Thermal roughness of a confined domain edge

1. The edge and its energy

I consider one boundary between a PS lamella and a PMMA lamella, standing upright in a PS-b-PMMA film. The film has thickness h = 30 nm and is held at 250 °C, so that T = 523.15 K and the thermal energy is k_BT = 7.22 × 10⁻²¹ J. I want the variance of the edge position in thermal equilibrium and the correlation of that position along the line.

Let x run along the line, let z run through the film from 0 to h, and let w(x,z) be the sideways displacement of the boundary from its flat position. My model gives the boundary two costs. The first is an interfacial tension γ times the area, with the area element √(1 + |∇w|²) dx dz expanded to second order in the slope. The second is the confinement: I represent everything that holds the boundary in place by a local harmonic cost κw²/2 per unit area. I take the substrate and the top surface to be neutral, so that moving the contact lines costs nothing further. Relative to the flat boundary, the free energy is

F[w] = ∫dx ∫dz { (γ/2)[(∂w/∂x)² + (∂w/∂z)²] + (κ/2)w² },   (1)

with γ and κ positive constants. A configuration has the classical Boltzmann weight exp(−βF), where β = 1/(k_BT).

I define the edge position as the thickness average u(x) = (1/h)∫w dz and write w = u + v. At every x the remainder v has zero average over z, and so does ∂v/∂x. The cross terms uv and (du/dx)(∂v/∂x) therefore vanish on integration over z, and u contributes nothing to ∂w/∂z. The free energy splits into a part in u and a part in v, the weight factorises, and v drops out of every average of u. What remains is

F[u] = ∫dx [ (G/2)(du/dx)² + (k/2)u² ],   G = γh,   k = κh.   (2)

The stiffness G is an energy per length. The restoring constant per unit length, k, is an energy per length cubed; Boltzmann's constant carries the subscript B throughout. Since (2) is even in u, the mean displacement is zero. I write C(x) = ⟨u(x₀)u(x₀ + x)⟩ for the correlation function and σ² = C(0) for the variance of this single edge.

The result to be derived, for points deep inside a long line, is

C(x) = σ² exp(−|x|/ξ),   σ² = k_BT/[2√(Gk)],   ξ = √(G/k).   (3)

2. First derivation: normal modes and equipartition

I close the line into a ring of length L, so that u(x + L) = u(x), and expand it in real orthonormal functions:

u(x) = A₀/√L + √(2/L) Σ [Aₙ cos(qₙx) + Bₙ sin(qₙx)],   qₙ = 2πn/L,   (4)

where the sum runs over n = 1, 2, 3, and so on. Differentiation turns each cosine into a sine and each sine into a cosine, with a factor of magnitude qₙ. When I insert (4) into (2), orthogonality removes every product of two different amplitudes, leaving

F = (k/2)A₀² + (1/2) Σ (k + Gqₙ²)(Aₙ² + Bₙ²).   (5)

The change from u to the amplitudes is linear, so its Jacobian is a constant and cancels from averages. The Boltzmann weight is thus a product of independent Gaussians. By the equipartition theorem each quadratic term in (5) has mean k_BT/2, which gives

⟨A₀²⟩ = k_BT/k,   ⟨Aₙ²⟩ = ⟨Bₙ²⟩ = k_BT/(k + Gqₙ²),

while the average of any product of two different amplitudes is zero.

Next I multiply u(x₀) by u(x₀ + x) and average. For each n the cosine and sine contributions have the same coefficient, and they combine through

cos(qₙx₀) cos(qₙ(x₀ + x)) + sin(qₙx₀) sin(qₙ(x₀ + x)) = cos(qₙx).

The reference point x₀ has disappeared. Writing 2cos(qₙx) as the sum of two exponentials, I collect the terms into one sum over all integers n, positive, negative and zero:

C_L(x) = (1/L) Σ S(qₙ) exp(iqₙx),   S(q) = k_BT/(k + Gq²).   (6)

Here S is the two-sided power spectrum in the angular wavenumber q. The spacing of the qₙ is 2π/L, so as L → ∞ the sum becomes an integral over the whole real axis:

C(x) = ∫ (dq/2π) S(q) exp(iqx).   (7)

With the abbreviation ξ = √(G/k), the denominator factorises as G(q − i/ξ)(q + i/ξ). For x > 0 I close the contour in the upper half plane, where the arc contributes nothing in the limit by Jordan's lemma. The contour encloses one simple pole, at q = i/ξ, and the residue of the integrand S(q) exp(iqx) there is k_BT ξ exp(−x/ξ)/(2iG). Multiplying by 2πi and by the factor 1/(2π) in (7), I obtain

C(x) = [k_BT ξ/(2G)] exp(−|x|/ξ).   (8)

The absolute value enters because S is even, and hence so is C. The integral converges absolutely, so C is continuous and (8) holds at x = 0 as well. Finally ξ/G = 1/√(Gk), which turns the prefactor into k_BT/[2√(Gk)]. This is (3).

In terms of σ and ξ the spectrum reads S(q) = 2σ²ξ/(1 + q²ξ²). Its plateau is S(0) = k_BT/k, set by the confinement. It falls to half that value at q = 1/ξ and tends to k_BT/(Gq²), set by the tension, at large q.

3. Second derivation: integrating along the line

I start again from (2), now in real space and with an open line. I place sites j = 0, 1, …, N at spacing a, with displacements uⱼ, and leave both ends free. Replacing the derivative by a difference and sharing the confinement of each interval equally between its two ends, I get a sum of bond energies. A bond whose ends have displacements u and y costs

b(u,y) = (G/2a)(u − y)² + (ka/4)(u² + y²) = (D/2)(u² + y²) − Kuy,   (9)

where K = G/a and D = K + ka/2. Since k is positive, D > K.

Let ψⱼ(u) be the Boltzmann weight of all bonds to the left of site j, integrated over the sites to the left, with uⱼ held at the value u. There are no bonds to the left of the first site, so ψ₀ = 1. Adding one bond gives the transfer integral

ψⱼ₊₁(y) = ∫du exp[−βb(u,y)] ψⱼ(u).   (10)

Suppose that ψⱼ(u) is proportional to exp(−βsⱼu²/2), which is true at the start with s₀ = 0. The number sⱼ is then the spring constant with which the part of the line on the left holds site j. The exponent in (10) is −β/2 times

(D + sⱼ)u² − 2Kuy + Dy² = (D + sⱼ)[u − Ky/(D + sⱼ)]² + [D − K²/(D + sⱼ)]y².   (11)

The integral over u of the completed square gives a constant independent of y. The Gaussian form is therefore reproduced, with

sⱼ₊₁ = D − K²/(D + sⱼ).   (12)

Because D > K, a non-negative sⱼ gives a positive sⱼ₊₁. A fixed point s satisfies (D − s)(D + s) = K², and the positive solution is

s = √(D² − K²) = √(Gk + k²a²/4).   (13)

To see that the iteration reaches it, I subtract the fixed-point equation from (12):

sⱼ₊₁ − s = K²(sⱼ − s)/[(D + sⱼ)(D + s)].

The distance from s shrinks at each step by a factor no greater than K²/D², which is less than 1. Far from the left end the weight is thus proportional to exp(−βsu²/2). The same argument runs from the right end.

A site deep in the interior is held by both halves of the line. Its probability density is the product of the two weights, proportional to exp(−βsu²). This is a Gaussian of variance

σₐ² = k_BT/(2s) = k_BT/[2√(Gk) √(1 + a²/(4ξ²))],   (14)

where ξ again abbreviates √(G/k). The factor 2 in the denominator counts the two half-lines that act on the site as springs in parallel.

For the correlation I fix uⱼ and all the sites to its left, and ask for the distribution of the next displacement, y = uⱼ₊₁. The factors that depend on y are the connecting bond and the weight of the right-hand half-line, whose product is exp[−βb(uⱼ,y) − βsy²/2]. Completing the square as in (11), with the roles of the two variables exchanged, I find a Gaussian with mean ρuⱼ and variance k_BT/(D + s), where

ρ = K/(D + s) = (D − s)/K.   (15)

This distribution does not depend on the sites before j. Averaging over one site after another, I find that the mean of uⱼ₊ₘ at given uⱼ is ρᵐuⱼ. Multiplying by uⱼ and averaging once more gives

⟨uⱼuⱼ₊ₘ⟩ = σₐ² ρᵐ,   m = 0, 1, 2, …   (16)

The variance is preserved by each step, as it must be in the interior. Indeed 1 − ρ² = 2s/(D + s), so the inherited part ρ²σₐ² and the new part k_BT/(D + s) add up to σₐ².

Equation (16) is an exponential in the distance ma. I define its decay length ξₐ by ρ = exp(−a/ξₐ). Adding the two forms of ρ and 1/ρ that follow from (15) gives cosh(a/ξₐ) = D/K = 1 + a²/(2ξ²), or, with the half-angle formula,

sinh[a/(2ξₐ)] = a/(2ξ).   (17)

Now I let a → 0 at fixed G, k and distance |x| = ma. Equation (13) gives s → √(Gk), equation (14) gives σₐ² → k_BT/[2√(Gk)], and (17) gives ξₐ → √(G/k). Equation (16) becomes (3), obtained this time without a mode expansion.

4. Numbers for a model edge

I assume a tension γ = 0.0015 J/m² and a confinement constant κ = 6.0 × 10¹³ J/m⁴. Both are parameters of the model, so the following values belong to the model and are not measured properties of PS-b-PMMA. At the stated thickness and temperature,

G = 4.50 × 10⁻¹¹ J/m,
k = 1.80 × 10⁶ J/m³,
ξ = 5 nm,
σ² = 0.401 nm²,
σ = 0.633 nm and 3σ = 1.90 nm,
S(0) = 4.01 nm³.

To check the second route separately from its recursion, I take a chain of 21 sites with an assumed spacing a = 4 nm. I write its energy as half a quadratic form in the displacements; the covariance matrix is then k_BT times the inverse of the matrix of that form. Direct inversion gives a variance of 0.3726 nm² at the middle site, and its correlation with the next site gives a decay length of 5.128 nm. Equations (14) and (17) give 0.3726 nm² and 5.128 nm.

Substituting G = γh and k = κh into (3) shows how the thickness enters:

σ² = k_BT/[2h√(γκ)],   ξ = √(γ/κ).   (18)

At fixed γ, κ and T, the roughness σ varies as 1/√h and the correlation length is independent of h. Halving σ through the confinement alone takes a κ that is 16 times larger, which also divides ξ by 4.

5. What each route assumes

Premises common to both. Each route starts from the classical equilibrium weight and the quadratic, local energy (2), with constant positive G and k. The boundary is a single-valued displacement, so the configurations counted contain no breaks or dislocations. The neighbouring edges enter through the fixed constant κ and have no fluctuations of their own. No constraint is placed on the integral of u along the line. Since the two routes share these premises, their agreement checks the passage from (2) to (3) and leaves (1) as an assumption.

Both routes also take u to be the thickness average. To see what this leaves out, I expand the remainder as v = √2 Σ uₚ(x) cos(pπz/h), with p = 1, 2, 3, and so on. Inserted into (1), each uₚ has an energy of the form (2) with k replaced by k + G(pπ/h)². By (3) its variance is

σₚ² = σ²/√[1 + (pπξ/h)²].   (19)

For the model edge the first of these is 0.886 times σ². The mean square of w, averaged over height, is σ² + Σσₚ². The terms fall as 1/p, so this sum diverges logarithmically unless a shortest wavelength is supplied. The finite variance in (3) is therefore a property of the thickness-averaged edge.

Premises of the first route. I used a quadratic energy and translation invariance to make the sines and cosines independent modes. The particular form k + Gq² was not needed to reach the mode sum: any positive mode stiffness would take its place in the denominator of (6). That form entered at the contour integral, where its single pair of imaginary poles produced a single exponential.

I also used periodic closure and the limit L → ∞. The effect of a finite ring follows from Poisson's summation formula, which applies because S and C are continuous and decay at least as fast as an inverse square. It turns (6) into the sum of C(x + mL) over all integers m. For 0 ≤ x ≤ L this consists of two geometric series, which add to

C_L(x) = σ² cosh[(L/2 − x)/ξ]/sinh[L/(2ξ)].   (20)

The variance on the ring is σ² coth[L/(2ξ)], so the long-line limit means L ≫ ξ. If I constrain the area of the domain by requiring ∫u dx = 0, the amplitude A₀ is removed and C_L drops by k_BT/(kL) = 2σ²ξ/L. On a ring of length 500 nm this is 2.0 percent of σ², and it vanishes as L → ∞.

The correlation of the long line falls along a straight line on the logarithmic scale of the figure, while that of a ring bends away from it and reaches a minimum at x = L/2, where it is about twice as large. I plot (3) and (20), without the area constraint, for the model edge with σ² = 0.401 nm² and ξ = 5 nm and for rings of length 4ξ, 6ξ and 8ξ. The longer the ring, the farther it follows the single exponential.

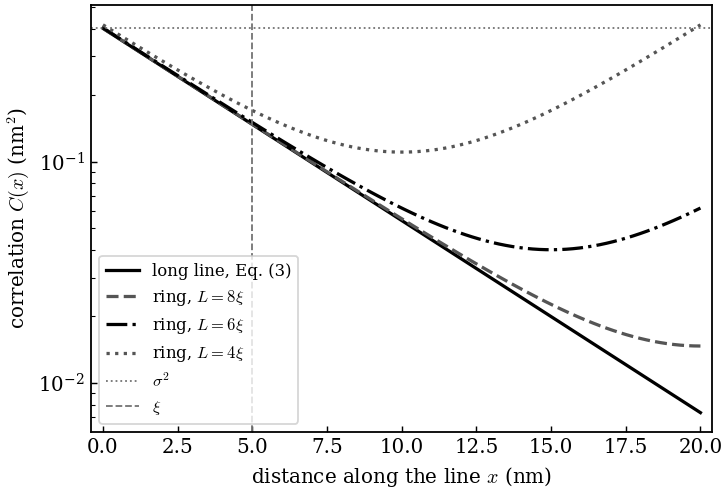

Lastly, I kept modes of every wavelength. Restricting (7) to |q| < Λ gives

⟨u²⟩ = σ² (2/π) arctan(Λξ),
⟨(du/dx)²⟩ = [k_BT/(πG)] [Λ − arctan(Λξ)/ξ].   (21)

The variance converges as Λ → ∞, while the mean square slope grows without bound. Thus (3) belongs to the quadratic energy taken at all scales, and reading that energy as a small-slope expansion of the area requires a finite Λ. With an assumed shortest wavelength 2π/Λ = 5 nm, the model edge retains 90.0 percent of σ², and the root mean square slope of u is 0.22.

Premises of the second route. I used an energy in which each bond couples two adjacent sites. This lets a fixed site separate the line into two independent halves, and it makes the next displacement depend on the present one alone. The transfer integral (10) rests on this property and holds for anharmonic confinement too. The harmonic form entered when I closed the recursion on Gaussians. Uniformity along the line entered at the fixed point: with K and D varying from bond to bond, (12) still holds at each step, and the variance of a site is k_BT divided by the sum of its left and right spring constants.

In place of periodic closure I assumed free ends and a point of observation many correlation lengths from both. The end site of a long line is held by one half-line instead of two. Its variance is k_BT/s, which tends to 2σ² as a → 0, so the interior condition is needed for the factor 2 in (3).

In place of a mode cutoff I used a spacing a and took a ≪ ξ. Expanding (14), the fractional deficit in the variance is a²/(8ξ²) to leading order. Expanding (21), the deficit for a sharp cutoff is 2/(πΛξ) to leading order. These corrections have different forms, so at a finite shortest length the variance depends on how that length is imposed. Both vanish in the continuum limit, where each route gives σ² = k_BT/[2√(Gk)] and ξ = √(G/k).